# Capacitive overvoltage at the middle node of a SiC JFET cascode

## 1. Circuit and conventions

A normally-on n-channel SiC JFET stands in series with a low-voltage silicon MOSFET. Four nodes matter:

- **D**: drain of the JFET, the high-voltage terminal.
- **M**: middle node, joining the JFET source to the MOSFET drain.
- **S**: source of the MOSFET, the reference node at zero potential.
- **G**: gate of the MOSFET.

The JFET gate is tied to S. A capacitor $C_x$ is added between M and S, across the MOSFET.

Node voltages $v_D$ and $v_M$ are measured from S. The JFET threshold $V_T$ is negative. Since the JFET gate is at zero and its source is at $v_M$,

$$v_{GS,J}=0-v_M=-v_M .$$

The JFET channel conducts for $v_{GS,J}>V_T$, that is, for $v_M<|V_T|$. It is cut off for $v_M\ge|V_T|$, provided $v_D\ge v_M$, so that the drain end of the channel is pinched off as well.

| Symbol | Connected between | Meaning |
|---|---|---|
| $C_{DS,J}$ | D and M | JFET drain-source capacitance |
| $C_{GS,J}$ | M and S | JFET gate-source capacitance |
| $C_{GD,J}$ | D and S | JFET gate-drain capacitance |
| $C_{oss,M}$ | M and S | MOSFET output capacitance |
| $C_x$ | M and S | added capacitor |

The second and third rows use the connection of the JFET gate to S.

## 2. Premises

1. The MOSFET channel is off, and its gate is held at S through zero impedance.
2. The JFET gate is tied to S through zero impedance. Inductances are zero.
3. The JFET has a sharp threshold, independent of $v_D$.
4. Capacitances are constant. Section 6 replaces this premise.
5. There is no leakage, and no junction conducts. Avalanche is admitted in Section 5 alone.
6. At the instant $t_0$ of JFET cutoff, $v_M=|V_T|$ and $v_D=V_{D0}\ge|V_T|$. Afterwards $v_D\ge V_{D0}$.
7. The added capacitor has zero series resistance. Section 7 replaces this premise.

Premise 1 fixes $C_{oss,M}$. With G at the potential of S, the MOSFET gate-drain capacitance lies between M and S, in parallel with its drain-source capacitance. Hence

$$C_{oss,M}=C_{DS,M}+C_{GD,M}.$$

The MOSFET gate-source capacitance has constant zero voltage and carries no current.

## 3. Derivation

### Current balance at M

Let $i_J$ be the JFET channel current into M, and $i_M$ the MOSFET conduction current out of M. The capacitor $C_{DS,J}$ has the voltage $v_D-v_M$ and feeds the current $C_{DS,J}\,d(v_D-v_M)/dt$ into M. The three capacitors from M to S carry current out of M. Kirchhoff's current law gives

$$C_{DS,J}\frac{d(v_D-v_M)}{dt}+i_J=(C_{GS,J}+C_{oss,M}+C_x)\frac{dv_M}{dt}+i_M .$$

After cutoff, $i_J=0$. By premises 1 and 5, $i_M=0$. Define

$$C_L=C_{GS,J}+C_{oss,M}+C_x,\qquad C_\Sigma=C_{DS,J}+C_L .$$

Collecting the terms in $dv_M/dt$ yields

$$C_\Sigma\frac{dv_M}{dt}=C_{DS,J}\frac{dv_D}{dt},\qquad
\frac{dv_M}{dt}=k\,\frac{dv_D}{dt},\qquad k=\frac{C_{DS,J}}{C_\Sigma}.$$

The factor $k$ is constant by premise 4. All capacitances are positive, so $0<k<1$.

### Integration from cutoff

Integrate from $t_0$ to $t$:

$$v_M(t)-|V_T|=k\,[v_D(t)-V_{D0}] .$$

Let $\Delta V=v_D-V_{D0}$ be the drain rise after cutoff, measured with respect to S. Then

$$\boxed{V_M=|V_T|+\frac{C_{DS,J}\,\Delta V}{C_{DS,J}+C_{GS,J}+C_{oss,M}+C_x}}$$

Setting $C_x=0$ gives the cascode without the added capacitor.

### Consistency of the cutoff assumption

The integration used $i_J=0$ throughout. Two conditions must therefore hold.

- *Source end.* For $\Delta V\ge0$, the result gives $v_M\ge|V_T|$.
- *Drain end.* Subtraction gives
$$v_D-v_M=(V_{D0}-|V_T|)+(1-k)\Delta V .$$
Both terms are nonnegative, because $V_{D0}\ge|V_T|$ and $k<1$. Thus $v_D\ge v_M$.

The channel stays off, and the solution agrees with its premise.

### The waveform drops out

The result contains the value of $v_D$ but not its rate of change. If the drain waveform has an overshoot, the largest $v_M$ occurs at the largest $v_D$. The rise $\Delta V$ must then be taken to the peak of the drain voltage, not to its settled value.

If the final or peak drain voltage $V_f$ is known but $V_{D0}$ is not, the inequality $V_{D0}\ge|V_T|$ gives $\Delta V\le V_f-|V_T|$ and hence

$$V_M\le|V_T|+k(V_f-|V_T|).$$

### Role of the gate-drain capacitance

The capacitor $C_{GD,J}$ connects D to S and does not touch M, so it is absent from $k$. It does enter the current at the drain terminal:

$$i_D=C_{GD,J}\frac{dv_D}{dt}+C_{DS,J}\frac{d(v_D-v_M)}{dt}.$$

Insert $dv_M/dt=k\,dv_D/dt$ and $1-k=C_L/C_\Sigma$:

$$i_D=C_{eff}\frac{dv_D}{dt},\qquad
C_{eff}=C_{GD,J}+\frac{C_{DS,J}C_L}{C_{DS,J}+C_L}.$$

For a given drain current, $C_{GD,J}$ changes the duration of the rise. For a given $\Delta V$, it leaves $V_M$ unchanged.

### Meaning of the no-leakage premise

Suppose that small currents $I_J$ into M and $I_M$ out of M remain after cutoff. The same current balance then integrates to

$$v_M(t)=|V_T|+k\Delta V+\frac{1}{C_\Sigma}\int_{t_0}^{t}(I_J-I_M)\,dt' .$$

The boxed result requires the integral to vanish. Zero leakage satisfies this, and so do equal leakage currents. With unequal constant currents and a fixed drain voltage, $v_M$ drifts at the rate $(I_J-I_M)/C_\Sigma$.

## 4. Avalanche condition and size of the added capacitor

Let $BV_M$ be the avalanche voltage of the MOSFET, with $BV_M>|V_T|$. Its drain-source voltage is $v_M$. Avoiding avalanche requires

$$V_M<BV_M .$$

Insert the boxed result and subtract $|V_T|$:

$$\frac{C_{DS,J}\Delta V}{C_\Sigma}<BV_M-|V_T| .$$

Both $C_\Sigma$ and the right side are positive. Multiplication by $C_\Sigma$ and division by $BV_M-|V_T|$ preserve the inequality. With

$$C_a=C_{DS,J}+C_{GS,J}+C_{oss,M},\qquad C_\Sigma=C_a+C_x,$$

the condition on the added capacitor is

$$C_x>C_{x,min}=\frac{C_{DS,J}\Delta V}{BV_M-|V_T|}-C_a .$$

If $C_{x,min}$ is negative, the condition holds with $C_x=0$.

The added capacitor acts on the excess above threshold:

$$\frac{(V_M-|V_T|)_{\text{with }C_x}}{(V_M-|V_T|)_{\text{without }C_x}}=\frac{C_a}{C_a+C_x}.$$

The choice $C_x=C_a$ halves this excess. The threshold part $|V_T|$ remains for every value of $C_x$.

## 5. Charge and energy when the condition is violated

Let the boxed expression, called $V_{M,lin}$ here, exceed $BV_M$. Model avalanche as an ideal clamp: the MOSFET carries no current below $BV_M$ and holds $v_M=BV_M$ once that voltage is reached. Let $v_D$ rise monotonically to its final value $V_{D0}+\Delta V$.

The clamp begins at the drain voltage $V_{D1}$ for which the capacitive law gives $v_M=BV_M$:

$$V_{D1}=V_{D0}+\frac{C_\Sigma}{C_{DS,J}}(BV_M-|V_T|).$$

Beyond this point $dv_M/dt=0$. The capacitors from M to S carry no current, and the current through $C_{DS,J}$ flows into avalanche:

$$i_{av}=C_{DS,J}\frac{dv_D}{dt}.$$

Integration over the remaining rise gives

$$Q_{av}=C_{DS,J}(V_{D0}+\Delta V-V_{D1})
=C_{DS,J}\Delta V-C_\Sigma(BV_M-|V_T|).$$

Since $C_{DS,J}\Delta V=C_\Sigma(V_{M,lin}-|V_T|)$,

$$Q_{av}=C_\Sigma(V_{M,lin}-BV_M).$$

The voltage is constant during this interval, so the energy absorbed by the avalanche path in one rise is

$$E_{av}=\int BV_M\,i_{av}\,dt=BV_M\,Q_{av}.$$

## 6. Voltage-dependent capacitances

Replace premise 4 as follows. Let $C_{DS,J}(u)$ be a positive continuous function of $u=v_D-v_M$, and let $C_L(v)$ be a positive continuous function of $v=v_M$. These are differential capacitances, so the current balance keeps its form:

$$C_{DS,J}(u)\frac{du}{dt}=C_L(v_M)\frac{dv_M}{dt}.$$

Write $u_0=V_{D0}-|V_T|$ and $V_f=V_{D0}+\Delta V$. Integration from cutoff gives the charge balance

$$\int_{u_0}^{V_f-V_M}C_{DS,J}(u)\,du=\int_{|V_T|}^{V_M}C_L(v)\,dv .$$

**One solution exists for $\Delta V>0$.** Consider the left side minus the right side as a function of $V_M$.

- Its derivative is $-C_{DS,J}(V_f-V_M)-C_L(V_M)<0$.
- At $V_M=|V_T|$, the upper limit on the left is $u_0+\Delta V$. The function is positive.
- At $V_M=|V_T|+\Delta V$, the upper limit on the left is $u_0$. The function is negative.

There is therefore a single root between these two voltages.

**The algebraic form survives.** Let $\bar C_{DS,J}$ and $\bar C_L$ be the averages of the two functions over the voltage intervals in the charge balance. The length of the first interval is

$$V_f-V_M-u_0=\Delta V-(V_M-|V_T|),$$

so the balance reads

$$\bar C_{DS,J}[\Delta V-(V_M-|V_T|)]=\bar C_L(V_M-|V_T|).$$

Solving for $V_M$,

$$V_M=|V_T|+\frac{\bar C_{DS,J}\Delta V}{\bar C_{DS,J}+\bar C_L}.$$

The averages depend on $V_M$, so this is an implicit equation. It identifies the constants that the boxed formula needs: charge divided by voltage change over the actual excursion.

**Direction of error.** For positive arguments,

$$\frac{\partial}{\partial C_{DS,J}}\frac{C_{DS,J}}{C_{DS,J}+C_L}=\frac{C_L}{(C_{DS,J}+C_L)^2}>0,$$

$$\frac{\partial}{\partial C_L}\frac{C_{DS,J}}{C_{DS,J}+C_L}=-\frac{C_{DS,J}}{(C_{DS,J}+C_L)^2}<0 .$$

Suppose that $C_{DS,J}(u)$ decreases with $u$. Its value at the final drain voltage is then below its average. Inserting that value, with the correct $\bar C_L$, underestimates $V_M$. If $C_L(v)$ decreases with $v$, inserting its value at $|V_T|$, with the correct $\bar C_{DS,J}$, also underestimates $V_M$.

## 7. Series resistance of the added capacitor

Return to constant capacitances and replace premise 7. Let a resistance $R_x$ stand in series with $C_x$, and let $v_x$ be the voltage on $C_x$ itself. Impose a drain ramp $dv_D/dt=s>0$ of duration $T=\Delta V/s$. Count time from cutoff, and take $v_x=v_M=|V_T|$ at $t=0$.

The current into the added branch is $(v_M-v_x)/R_x$. The two balances are

$$C_a\frac{dv_M}{dt}+\frac{v_M-v_x}{R_x}=C_{DS,J}\,s,\qquad
C_x\frac{dv_x}{dt}=\frac{v_M-v_x}{R_x}.$$

Set $w=v_M-v_x$. Divide the first equation by $C_a$, the second by $C_x$, and subtract:

$$\frac{dw}{dt}+\frac{w}{\tau}=\frac{C_{DS,J}\,s}{C_a},\qquad
\tau=R_x\frac{C_aC_x}{C_a+C_x}.$$

With $w(0)=0$, the solution is

$$w(t)=\frac{R_x s\,C_{DS,J}C_x}{C_\Sigma}\left(1-e^{-t/\tau}\right).$$

Adding the two balances removes the resistor current. Integration then gives

$$C_av_M+C_xv_x=C_\Sigma|V_T|+C_{DS,J}\,s\,t .$$

Insert $v_x=v_M-w$ and solve for $v_M$:

$$v_M(t)=|V_T|+k\,s\,t+\frac{C_x}{C_\Sigma}w(t).$$

Each time-dependent term increases during the ramp. The voltage at its end is

$$V_{M,R}=|V_T|+k\Delta V+R_x s\,C_{DS,J}\left(\frac{C_x}{C_\Sigma}\right)^2\left(1-e^{-T/\tau}\right).$$

After the ramp, $s=0$ and $w$ decays with time constant $\tau$. The sum of the balances keeps $C_av_M+C_xv_x$ constant, so $v_M$ falls towards the boxed result. The largest voltage is therefore $V_{M,R}$, and the avalanche condition becomes $V_{M,R}<BV_M$.

Two limits check the expression. For $R_x\to0$, the additional term vanishes. For $R_x\to\infty$, use $1-e^{-T/\tau}\to T/\tau$ to obtain

$$V_{M,R}\to|V_T|+k\Delta V\left(1+\frac{C_x}{C_a}\right)=|V_T|+\frac{C_{DS,J}\Delta V}{C_a}.$$

This is the result without the added capacitor.

## 8. Numerical illustration

Consider a model SiC JFET cascode with $C_x=1$ nF across the silicon MOSFET. The drain rises monotonically to 800 V. The device parameters are assumed, and the capacitances are taken as constant:

| Quantity | Assumed value |
|---|---|
| $C_{DS,J}$ | 50 pF |
| $C_{GS,J}$ | 600 pF |
| $C_{oss,M}$ | 300 pF |
| $\lvert V_T\rvert$ | 7 V |
| $V_{D0}$ | 20 V |
| $BV_M$ | 30 V |
| $R_x$ | 1 Ω |
| $s$ | 50 V/ns |

**Drain rise after cutoff.** $\Delta V=V_f-V_{D0}=780$ V.

**Without the added capacitor.** The total capacitance is $C_a=950$ pF. The capacitive law gives

$$V_{M,lin}=48.1\ \text{V}.$$

This exceeds $BV_M$, so the MOSFET enters avalanche. The clamp model of Section 5 gives $Q_{av}=17.1$ nC and $E_{av}=514$ nJ per rise.

**Required capacitor.** Section 4 gives $C_{x,min}=746$ pF for $R_x=0$. The added capacitor is larger than this.

**With the added capacitor, $R_x=0$.** Now $C_\Sigma=1950$ pF and $k=0.0256$. The middle-node voltage is

$$V_M=27\ \text{V}<BV_M .$$

If $V_{D0}$ is unknown, the bound of Section 3 gives $V_M\le27.3$ V, which also lies below $BV_M$.

**With the assumed series resistance.** The ramp lasts $T=15.6$ ns, and $\tau=0.487$ ns. The resistance adds 0.657 V, so the largest middle-node voltage is

$$V_{M,R}=27.7\ \text{V}<BV_M .$$

In this model, the added capacitor keeps the MOSFET out of avalanche, with a remaining margin of 2.34 V.

The largest middle-node voltage falls steeply at first and then more slowly as $C_x$ grows, and for $R_x=0$ it crosses $BV_M$ at $C_{x,min}=746$ pF. The series resistance of 1 Ω raises the voltage slightly and moves the crossing to a somewhat larger capacitor. Both curves omit the avalanche clamp and hold $\Delta V=780$ V, $s=50$ V/ns and the device parameters of the table fixed.

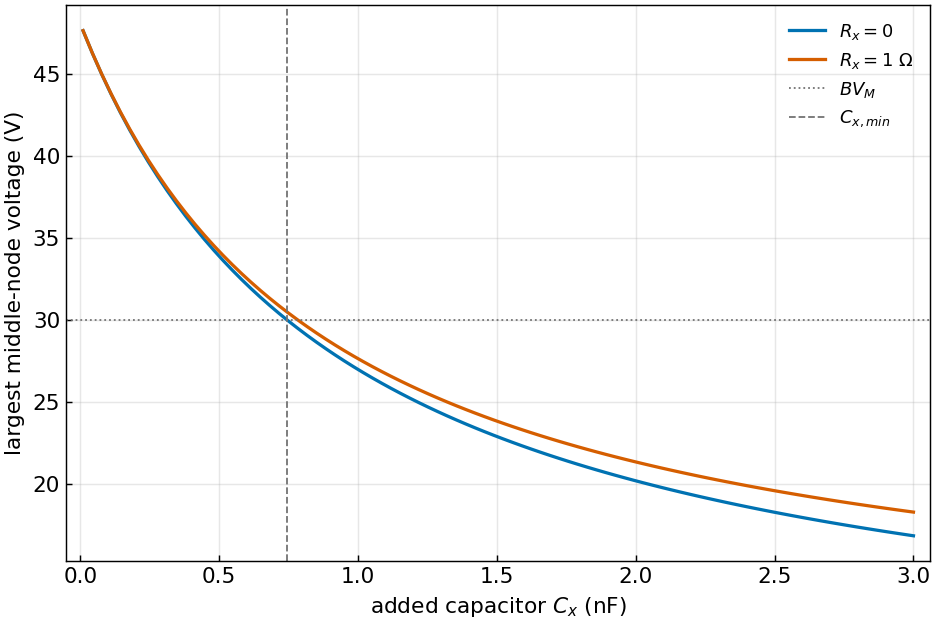

